# A shear wave in a noninteracting electron gas

## Problem

A doped semiconductor is modelled as a uniform gas of noninteracting electrons at zero temperature. The gas has one isotropic parabolic band, two spin states per wavevector and a constant potential, set to zero.

**Data**

- electron density: $n$ = 10²⁰ cm$^{-3}$
- effective mass, an assumed parameter: $m$ = 0.3 $m_e$
- wavelength of the shear wave: $\lambda$ = 100 nm
- amplitude of a frozen shear, for part 2: $a$ = 1 nm

The electrons are displaced along $x$ by a field that varies along $z$:

$$\mathbf u(\mathbf r,t)=a(t)\cos(qz)\,\hat{\mathbf x},\qquad q=2\pi/\lambda .$$

1. Find the Fermi wavevector $k_F$, the Fermi velocity $v_F$ and the mean kinetic energy $t$ per electron.
2. Derive the transverse frequency $\Omega_T$ of quantum continuum mechanics and evaluate it. Find the energy per electron stored in the frozen shear.
3. Show that $\Omega_T^2$ is a weighted sum of squared excitation frequencies of the gas. Find the weights for $q\ll k_F$, and the share of the weight that lies below $\Omega_T$.

**Premise of the method.** The displacement field carries the ground-state wavefunction along with it. The motion follows from a Lagrangian: the kinetic energy of the displacement velocity minus the energy that the deformation adds to the ground state.

Cover the text below each "Predict" until you have an answer.

## Solution

### Part 1: the Fermi sphere

The $N$ electrons in volume $V$ fill a sphere in wavevector space. With two spin states,

$$N=2\,\frac{V}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}\quad\Rightarrow\quad k_F=(3\pi^2 n)^{1/3}.$$

The density is 0.100 nm$^{-3}$, which gives $k_F$ = 1.44 nm$^{-1}$. The Fermi velocity $v_F=\hbar k_F/m$ is 5.54 × 10⁵ m/s.

**Predict.** What is the average of $k_x^2$ over the filled sphere?

The radial average of $k^2$ is

$$\langle k^2\rangle=\frac{\int_0^{k_F}k^4\,dk}{\int_0^{k_F}k^2\,dk}=\frac35k_F^2 .$$

The three directions share it equally, so $\langle k_x^2\rangle=k_F^2/5$. The mean kinetic energy is

$$t=\frac{\hbar^2\langle k^2\rangle}{2m}=\frac{3\hbar^2k_F^2}{10m},$$

which equals 157 meV per electron.

### Part 2: from a deformed orbital to a frequency

Take a periodic box that holds a whole number of wavelengths. The displacement shifts each plane wave along $x$ by the local amount $a\cos(qz)$:

$$\psi_{\mathbf k}=\frac{1}{\sqrt V}\,e^{i\mathbf k\cdot\mathbf r}\;\longrightarrow\;\frac{1}{\sqrt V}\,e^{i[\mathbf k\cdot\mathbf r-k_xa\cos(qz)]}.$$

The shear preserves volume, so the orbitals stay normalised and mutually orthogonal.

**Predict.** Which component of the gradient changes, and does the energy change at first order in $a$?

The $z$ component changes. Its squared modulus, multiplied by $V$, is

$$V\,|\partial_z\psi|^2=\left[k_z+k_xaq\sin(qz)\right]^2 .$$

Average this over the box. The cross term vanishes because $\sin(qz)$ averages to zero, so there is no first-order change. The square of the sine averages to $1/2$, and the orbital gains the energy

$$\Delta\varepsilon_{\mathbf k}=\frac{\hbar^2}{2m}\,\frac{k_x^2a^2q^2}{2}.$$

The sum over all electrons is

$$\Delta E=\frac{N\hbar^2\langle k_x^2\rangle q^2}{4m}\,a^2 .$$

The displacement velocity is $\dot a\cos(qz)$ along $x$. Its kinetic energy is

$$\frac m2\,N\dot a^2\,\langle\cos^2(qz)\rangle=\frac{Nm}{4}\dot a^2 .$$

**Predict.** Write down the Lagrangian and read off the frequency before you go on.

At second order in the displacement, translation symmetry keeps different wavevectors apart. The reflection $x\to-x$ keeps this polarisation apart from the other two, and $z\to-z$ separates the cosine from the sine. One coordinate $a(t)$ therefore suffices:

$$L=\frac{Nm}{4}\dot a^2-\frac{N\hbar^2\langle k_x^2\rangle q^2}{4m}a^2 .$$

The Euler–Lagrange equation is $\ddot a=-\Omega_T^2a$ with

$$\Omega_T^2=\frac{\hbar^2\langle k_x^2\rangle q^2}{m^2}=\frac{2t}{3m}\,q^2=\frac{v_F^2q^2}{5},$$

$$\boxed{\;\Omega_T=\frac{v_Fq}{\sqrt5}\;}$$

**Numbers.** The wavelength gives $q$ = 0.0628 nm$^{-1}$, or 6.28 × 10⁷ m$^{-1}$. Hence

- $v_Fq$ = (5.54 × 10⁵ m/s) × (6.28 × 10⁷ m$^{-1}$) = 3.48 × 10¹³ s$^{-1}$
- $\Omega_T=v_Fq/\sqrt5$ = 1.56 × 10¹³ s$^{-1}$
- $\hbar\Omega_T$ = 10.2 meV

For the frozen shear, insert $\Omega_T$ into $\Delta E$:

$$\frac{\Delta E}{N}=\frac{m\,\Omega_T^2a^2}{4}.$$

At the given amplitude this is 0.103 meV per electron.

### Part 3: what the frequency averages over

The deformed state can be written $e^{-iaG/\hbar}|0\rangle$, where

$$G=\sum_j\cos(qz_j)\,p_{x,j}$$

and $|0\rangle$ is the ground state. The exponential produces the shift used in part 2, because $\cos(qz)$ commutes with $p_x$.

Let $|n\rangle$ be an excited state at energy $\hbar\omega_n$ above the ground state. To leading order in $a$, the deformed state contains it with probability $a^2|\langle n|G|0\rangle|^2/\hbar^2$.

**Predict.** How does this give a second expression for $\Delta E$?

Multiply each probability by its excitation energy and add:

$$\Delta E=\frac{a^2}{\hbar}\sum_n\omega_n|\langle n|G|0\rangle|^2 .$$

Part 2 gives $\Delta E=Nm\,\Omega_T^2a^2/4$. Equating the two yields

$$\Omega_T^2=\sum_nw_n\omega_n^2,\qquad w_n=\frac{4\,|\langle n|G|0\rangle|^2}{\hbar mN\omega_n}\ge0 .$$

Next, find the weights. The operator $G$ moves one electron from $\mathbf k$ to $\mathbf k\pm q\hat{\mathbf z}$ with matrix element $\hbar k_x/2$. The two signs contribute equally, so treat the plus sign and double the result. Define $Q=q/k_F$ and $s=k_z/k_F$, with $0<Q<2$. The excitation frequency is

$$\omega=\frac{\hbar}{2m}\left(2k_zq+q^2\right)=v_Fq\left(s+\frac Q2\right).$$

**Predict.** Which electrons can make this jump?

They start inside the Fermi sphere and end outside it. At fixed $s>-Q/2$, their transverse wavevectors fill a ring, or a full disc once $s+Q>1$. In units of $k_F$, the squared outer radius is $1-s^2$. The squared inner radius is $1-(s+Q)^2$, or zero for the disc.

The integral of $k_x^2/k_F^2$ over the ring is $\pi/4$ times the difference of the fourth powers of the radii. A sum over occupied states becomes $3N/(4\pi)$ times an integral over the unit sphere. The weight per unit $s$, with both signs included, is therefore

$$w(s)=\frac{3}{8}\,\frac{(1-s^2)^2-\left[1-(s+Q)^2\right]^2}{Q\,(s+Q/2)}\qquad(-Q/2<s<1-Q).$$

For $1-Q<s<1$ the square bracket is replaced by zero. On the first interval the numerator factorises, and

$$w(s)=\frac34\left[2-s^2-(s+Q)^2\right].$$

**Predict.** What remains as $Q\to0$?

For $Q\le1/2$, the second interval has $1-s^2\le2Q$ and $s+Q/2\ge1/2$. Its total weight is then at most $3Q^2$, which vanishes in the limit. The first interval leaves

$$w(s)=\frac32\,(1-s^2),\qquad \omega=v_Fqs,\qquad 0<s<1 .$$

Two integrals check the result:

$$\int_0^1w\,ds=\frac32\left(1-\frac13\right)=1,$$

$$\int_0^1w\,s^2\,ds=\frac32\left(\frac13-\frac15\right)=\frac15 .$$

The second reproduces $\Omega_T^2=v_F^2q^2/5$ from the excitations themselves.

**The sum rules.** Set $d_n=|\langle n|G|0\rangle|/\omega_n$. The definition of $w_n$ then gives

$$\sum_n\omega_nd_n^2=\frac{\hbar mN}{4}\sum_nw_n,\qquad \sum_n\omega_n^3d_n^2=\frac{\hbar mN}{4}\,\Omega_T^2 .$$

For $Q\to0$ the weights sum to 1. A single mode at $\Omega_T$ with unit weight then has the same first and third moments as the full set of excitations.

At the given wavelength, $Q$ = 0.0438. Integrating $w(s)$ over both intervals gives a total weight of 0.99952, slightly below 1. The third-moment relation needs no small-$Q$ limit, since it came from equating two expressions for the same energy.

**Predict.** Can $\Omega_T$ lie below the lowest excitation when the weights sum to 1?

No. Every $\omega_n^2$ is at least $\omega_{\min}^2$, so their weighted mean is too, and $\Omega_T\ge\omega_{\min}$. In a large volume the frequencies reached by $G$ run from zero up to $v_Fq(1+Q/2)$, so here the bound reads $\Omega_T\ge0$. The upper edge is at 23.4 meV.

The share of the weight below $\Omega_T$ follows from the limiting distribution, cut at $s=1/\sqrt5$:

$$\int_0^{1/\sqrt5}\frac32(1-s^2)\,ds=\frac{7}{5\sqrt5}.$$

This is 0.626, more than half. The frequency $\Omega_T$ is thus the root-mean-square of a continuous spectrum, which quantum continuum mechanics condenses into one mode.

The weight is largest at zero frequency and falls smoothly to zero at $\omega=v_Fq$, with no peak at $\Omega_T$. The curve shows the limiting distribution $w(s)$ for $Q\to0$ against $s=\omega/(v_Fq)$, and the vertical line marks $\Omega_T$ at $s=1/\sqrt5$. The area under the curve to the left of this line is the share 0.626 found above.

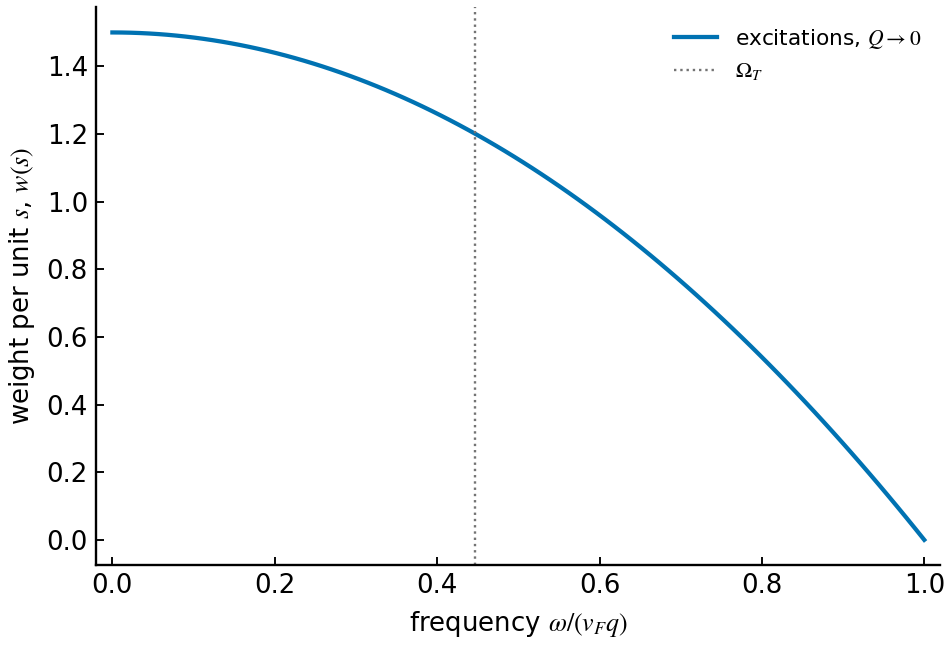

## Answers

| Quantity | Value |
|---|---|
| $k_F$ | 1.44 nm$^{-1}$ |
| $v_F$ | 5.54 × 10⁵ m/s |
| $t$ | 157 meV |
| $\Omega_T=v_Fq/\sqrt5$ | 1.56 × 10¹³ s$^{-1}$ |
| $\hbar\Omega_T$ | 10.2 meV |
| $\Delta E/N$ for the frozen shear | 0.103 meV |
| share of weight below $\Omega_T$, $Q\to0$ | 0.626 |

The values belong to the model gas with its assumed effective mass.